Deformation potential of a graphene sheet from its resistivity slope

PROBLEM

Near T = 300 K the sheet resistivity of a model graphene layer follows ρ(T) = ρ₀ + ST, with slope S = 0.1 Ω/K at carrier density n₁ = 10¹² cm⁻². The term ρ₀ does not depend on temperature, and longitudinal acoustic (LA) phonons supply the whole term ST.

Assumed parameters of the model:
  band velocity v_F = 10⁶ m/s
  sound velocity v_s = 2 × 10⁴ m/s
  mass per area ρ_m = 7.5 × 10⁻⁷ kg/m²

(a) Find the deformation potential D.
(b) Predict the slope at n₂ = 4 × 10¹² cm⁻².

Premises and conventions: The bands are E = ±ħv_F k, with spin and valley degeneracy 4. A strain ∇·u shifts the electron energy by D∇·u, without screening. Scattering keeps spin and valley, and is treated as elastic. Phonons have ω = v_s q and a thermal energy k_BT much larger than ħω. The elementary charge is e > 0.

SOLUTION

Step 1. One phonon

In a sheet of area A, a mode q has the displacement amplitude √(ħ/(2ρ_m Aω)). The divergence of a longitudinal wave brings a factor q. Scattering by an angle θ brings the spinor overlap (1 + cos θ)/2. The squared matrix element, before the phonon occupation is included, is

|M|² = D²q² · ħ/(2ρ_m Aω) · (1 + cos θ)/2.

Pause and predict: absorption carries the factor N and emission N + 1. How does their sum, multiplied by |M|², depend on q?

For k_BT ≫ ħω, 2N + 1 → 2k_BT/(ħω). With ω = v_s q, every power of q cancels:

|M|²(2N + 1) = D²k_BT/(Aρ_m v_s²) · (1 + cos θ)/2.

Step 2. The relaxation rate

Fermi's golden rule needs the density of final states of one spin and one valley, |E|/(2πħ²v_F²) per area. The relaxation of current weights each event by 1 − cos θ.

Pause and predict: which angles contribute nothing?

Forward scattering (θ = 0) is removed by the weight, and backscattering (θ = π) by the overlap. The angular average is

⟨(1 + cos θ)(1 − cos θ)/2⟩ = ⟨sin²θ⟩/2 = 1/4.

Therefore

1/τ = (2π/ħ) · D²k_BT/(ρ_m v_s²) · |E|/(2πħ²v_F²) · 1/4
    = |E|D²k_BT/(4ħ³v_F²ρ_m v_s²).

Step 3. The resistivity

The total density of states is g = 2|E|/(πħ²v_F²). The Boltzmann equation gives the conductivity at energy E:

σ(E) = e²g v_F²τ/2 = e²|E|τ/(πħ²).

Pause and predict: τ is proportional to 1/|E|. What happens to σ(E)?

The energy cancels. The thermal average over both bands, with weight −∂f/∂E of total area 1, leaves this constant unchanged. Its inverse is the phonon resistivity:

ρ_ac = πD²k_BT/(4e²ħρ_m v_s²v_F²).

Neither the Fermi energy nor the carrier density remains.

Step 4. Extract D

Pause and predict: if the measured slope were four times larger, by what factor would D grow?

Since S = ρ_ac/T is proportional to D², the factor is 2. Solving for D:

D = √[4e²ħρ_m v_s²v_F²S/(πk_B)].

Units: e²S has J s/K, because 1 Ω = 1 J s/C². The factor ħ has J s, and ρ_m v_s²v_F² has J/s². Their product has J³/K; division by k_B in J/K leaves J².

Numerator: 4e²ħρ_m v_s²v_F²S = 3.25 × 10⁻⁵⁸ J³/K
Denominator: πk_B = 4.34 × 10⁻²³ J/K
Quotient: D² = 7.49 × 10⁻³⁶ J²

D = 2.74 × 10⁻¹⁸ J = 17.1 eV.

This value belongs to the model with the assumed velocities and mass density.

Step 5. Change the density

With k_F = √(πn) and E_F = ħv_F k_F, fourfold density doubles E_F.

Pause and predict: what happens to τ at the Fermi energy, and to the slope?

At 300 K:

  n₁: E_F = 117 meV, τ = 2.43 ps
  n₂: E_F = 233 meV, τ = 1.21 ps

The time halves while the energy doubles, so E_Fτ is unchanged. The predicted slope at n₂ is again 0.100 Ω/K.

Step 6. Check the phonon premise

Elastic scattering on the Fermi circle transfers at most q = 2k_F. This defines the Bloch–Grüneisen temperature T_BG = 2ħv_s k_F/k_B:

  n₁: T_BG = 54.2 K
  n₂: T_BG = 108 K

Both lie below half the working temperature. For the most energetic of these phonons at n₂, the ratio of 2N + 1 to 2k_BT/(ħω) is 1.011, which supports the high-temperature form used in Step 1.

Step 6 is illustrated by the ratio of 2N + 1 to 2k_BT/(ħω) for phonons with q = 2k_F, plotted against temperature at n₁ = 10¹² cm⁻² and n₂ = 4 × 10¹² cm⁻², with v_s = 2 × 10⁴ m/s held fixed. Both curves approach 1 on warming and are close to it at the working temperature. On cooling they rise away from 1, and the curve for the higher density does so more strongly.

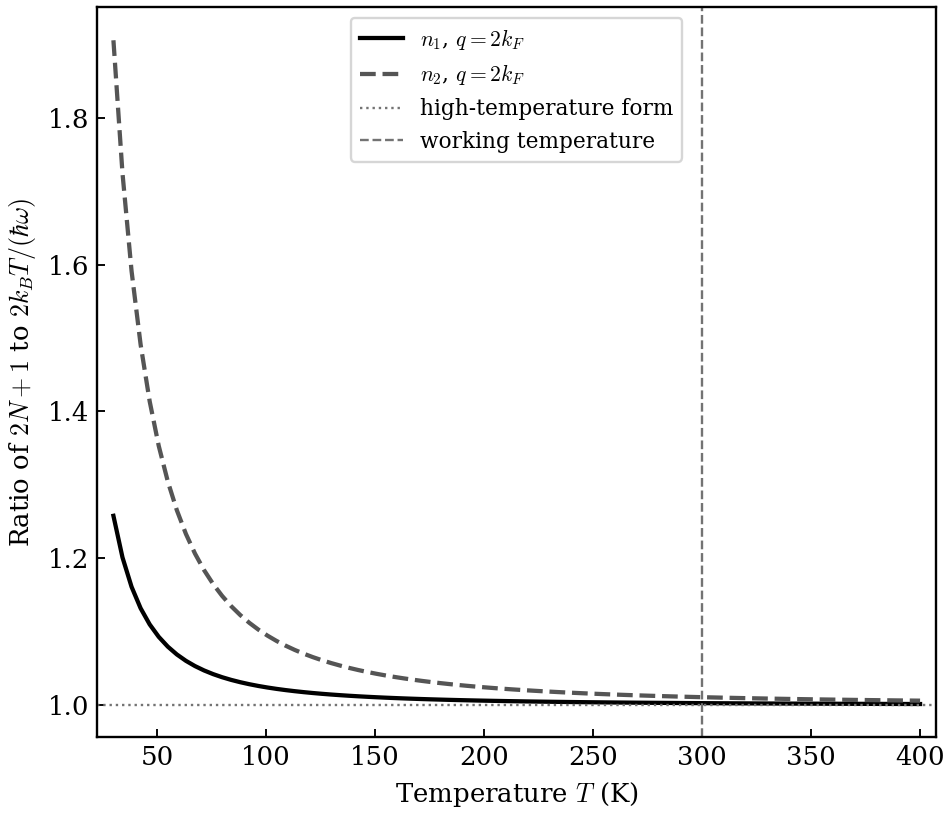

ANSWERS

(a) D = 17.1 eV.
(b) S = 0.100 Ω/K, the same as at n₁.